\section*{Acid diffusivity from the optimum bake time of an EUV resist}

\subsection*{The problem}

A chemically amplified EUV resist carries a line--space image of pitch $p=32$~nm. The acid concentration after exposure is sinusoidal, and $x=0$ lies at an acid maximum. The mid-dose edge is the position $x=p/4$, where the acid concentration equals its mean. Let $P(x,t)$ be the fraction of protected groups left after a bake of duration $t$, with $P(x,0)=1$.

The following data are made for this exercise and rounded as readings are. The uncertainties are independent standard uncertainties; the pitch and the bake time $t_1$ are taken as error-free.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Uncertainty \\
\hline
Protected fraction $P_1$ at the edge after $t_1=20$ s & 0.55 & $\sigma_P=0.01$ \\
Bake time $t^*$ of the steepest edge & 21 s & $\sigma_t=1$ s \\
\end{tabular}
\end{center}

The second entry is the position of the maximum in a series of edge slopes $\partial P/\partial x$ against bake time. Find the deprotection rate $b$ at the mean acid concentration and the acid diffusivity $D$, with their uncertainties.

\subsection*{Forward model}

The premises are a constant $D$, no loss of acid, and deprotection of first order in both acid and protected groups. With $q=2\pi/p$ and initial modulation $m$, where $0<m\le 1$, the diffusion equation gives the acid concentration relative to its mean:
\begin{equation}
\frac{H(x,t)}{H_0}=1+m\,e^{-at}\cos qx,\qquad a=q^2D .
\label{eq:acid}
\end{equation}
The protected groups obey $\partial P/\partial t=-b\,(H/H_0)\,P$. Integrating over time at fixed $x$ yields
\begin{equation}
P(x,t)=\exp\!\left[-bt-\frac{bm}{a}\left(1-e^{-at}\right)\cos qx\right].
\label{eq:P}
\end{equation}
At the edge $\cos qx=0$ and $\sin qx=1$, so
\begin{equation}
P_{\rm edge}=e^{-bt},\qquad
S(t)=\left.\frac{\partial P}{\partial x}\right|_{\rm edge}
=\frac{qbm}{a}\left(1-e^{-at}\right)e^{-bt}.
\label{eq:S}
\end{equation}
The first factor that depends on time describes the build-up of contrast between the two sides of the edge. The second describes the consumption of the protected groups that carry this contrast. Differentiation gives
\begin{equation}
\frac{dS}{dt}=\frac{qbm}{a}\,e^{-bt}\left[(a+b)e^{-at}-b\right].
\end{equation}
The bracket falls steadily from $a$ to $-b$ and changes sign once. The slope therefore has a single maximum, at
\begin{equation}
t^*=\frac{1}{a}\ln\!\left(1+\frac{a}{b}\right).
\label{eq:topt}
\end{equation}
As $a\to0$ this tends to $1/b$. For $a>0$ it is shorter, because $\ln(1+y)<y$ for $y>0$. The modulation $m$ has dropped out, and so would any constant calibration factor of the slope readings.

\subsection*{Inversion}

\textbf{Step 1: the reaction rate.} The edge fraction in \eqref{eq:S} does not contain $D$, so
\begin{equation}
b=-\frac{\ln P_1}{t_1}=0.0299\ \mathrm{s^{-1}} .
\end{equation}
Without diffusion the steepest edge would come at $1/b=33.5$~s. The reading $t^*=21$~s is earlier, and this shift carries the information on $D$.

\textbf{Step 2: the decay rate of the modulation.} Define $\beta=bt^*$ and $u=at^*$. Equation \eqref{eq:topt} then reads $e^u=1+u/\beta$, or
\begin{equation}
\beta=\frac{u}{e^u-1}.
\label{eq:inv}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{d\ln\beta}{d\ln u}=1-u-\beta=-\kappa,\qquad
\kappa=u+\beta-1=\frac{u}{1-e^{-u}}-1 .
\label{eq:kappa}
\end{equation}
Since $1-e^{-u}<u$ for $u>0$, $\kappa$ is positive. The right side of \eqref{eq:inv} thus falls steadily from 1 to 0, and there is one positive solution $u$ for each $\beta$ between 0 and 1. Data with $\beta\ge1$ would admit no positive $D$ in this model.

Here $\beta=0.628$, and the numerical root of \eqref{eq:inv} is $u=0.869$. Hence
\begin{equation}
a=\frac{u}{t^*}=0.0414\ \mathrm{s^{-1}},\qquad
D=\frac{a\,p^2}{4\pi^2}=1.07\ \mathrm{nm^2\,s^{-1}} .
\end{equation}

Step 2 converts the optimum bake time into a diffusivity, and the figure shows the resulting $D$ as a function of $t^*$, with $P_1=0.55$, $t_1=20$ s and $p=32$ nm held fixed. The vertical line marks the reading $t^*=21$ s. An earlier optimum means a larger $D$, and the curve is steeper at short times, so an error in $t^*$ changes $D$ more there.

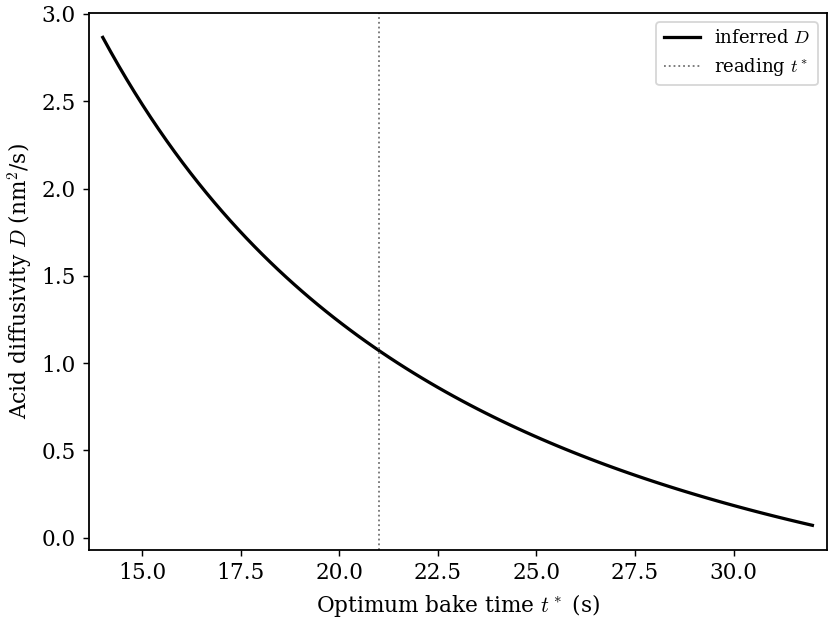

\subsection*{How the data errors carry through}

For small errors, the expression for $b$ gives
\begin{equation}
\frac{\delta b}{b}=\frac{\delta P_1}{P_1\ln P_1},\qquad
\frac{\sigma_b}{b}=\frac{\sigma_P}{P_1|\ln P_1|}=3.0\,\% .
\label{eq:sb}
\end{equation}
The logarithm is negative, so a reading of $P_1$ that is too high makes $b$ too low.

For $D$, note that $\delta\ln\beta=\delta\ln b+\delta\ln t^*$. Equation \eqref{eq:kappa} turns this into $\delta\ln u=-\delta\ln\beta/\kappa$. Because $a=u/t^*$ and $p$ is error-free,
\begin{equation}
\frac{\delta D}{D}=\frac{\delta a}{a}
=-\frac{1}{\kappa}\left[\frac{\delta b}{b}+(u+\beta)\frac{\delta t^*}{t^*}\right].
\label{eq:dD}
\end{equation}
The readings $P_1$ and $t^*$ are independent, so the variances add:
\begin{equation}
\left(\frac{\sigma_D}{D}\right)^2=\frac{1}{\kappa^2}
\left[\left(\frac{\sigma_b}{b}\right)^2
+(u+\beta)^2\left(\frac{\sigma_t}{t^*}\right)^2\right].
\label{eq:sD}
\end{equation}
With $\kappa=0.497$, the protected fraction contributes 6.1\,\% and the optimum time 14\,\%. Together they give $\sigma_D/D=16\,\%$. The larger contribution comes from $t^*$, whose relative error is multiplied by $(u+\beta)/\kappa=3.01$.

The two inferred parameters share the error of $P_1$. Their correlation coefficient follows from \eqref{eq:dD}:
\begin{equation}
\rho_{bD}=-\frac{\sigma_b/b}{\kappa\,\sigma_D/D}=-0.39.
\end{equation}
A later calculation that uses both $b$ and $D$ has to include this covariance.

\subsection*{Checking the linear estimate}

The inversion can be repeated with one reading displaced by its standard uncertainty. The table compares the resulting $D$ with the linear estimate from \eqref{eq:dD}, both in $\mathrm{nm^2\,s^{-1}}$.

\begin{center}
\begin{tabular}{lll}
Displaced reading & Linear $D$ & Repeated inversion \\
\hline
$P_1+\sigma_P$ & 1.14 & 1.14 \\
$P_1-\sigma_P$ & 1.01 & 1.01 \\
$t^*+\sigma_t$ & 0.919 & 0.928 \\
$t^*-\sigma_t$ & 1.23 & 1.24 \\
\end{tabular}
\end{center}

An optimum time read too short raises $D$ by more than an equal error in the other direction lowers it. The symmetric uncertainty is the first-order description of this uneven interval.

\subsection*{What limits the measurement}

Two further results show where the error in $D$ comes from. First, differentiating \eqref{eq:S} twice and inserting \eqref{eq:topt} gives the curvature at the maximum:
\begin{equation}
\frac{1}{S}\frac{d^2S}{dt^2}\bigg|_{t^*}=-b(a+b).
\end{equation}
To leading order, a bake displaced by $\sigma_t$ from the optimum loses the fraction $b(a+b)\sigma_t^2/2=0.11\,\%$ of the edge slope. Telling such a bake from the optimum by comparing these two slopes requires resolving that fraction.

Second, for weak diffusion \eqref{eq:kappa} gives $\kappa\to u/2$. The relative error of $D$ then grows as $2/u$ for fixed relative errors of $b$ and $t^*$. The absolute error of $a$ stays finite:
\begin{equation}
\delta a\to-\frac{2}{t^*}\left(\frac{\delta b}{b}+\frac{\delta t^*}{t^*}\right)
\qquad(u\to0).
\end{equation}

\subsection*{Answer}

Within the stated model, the data give
\begin{align}
b&=(0.0299\pm0.0009)\ \mathrm{s^{-1}},\\
D&=(1.07\pm0.17)\ \mathrm{nm^2\,s^{-1}},
\end{align}
with correlation coefficient $\rho_{bD}=-0.39$.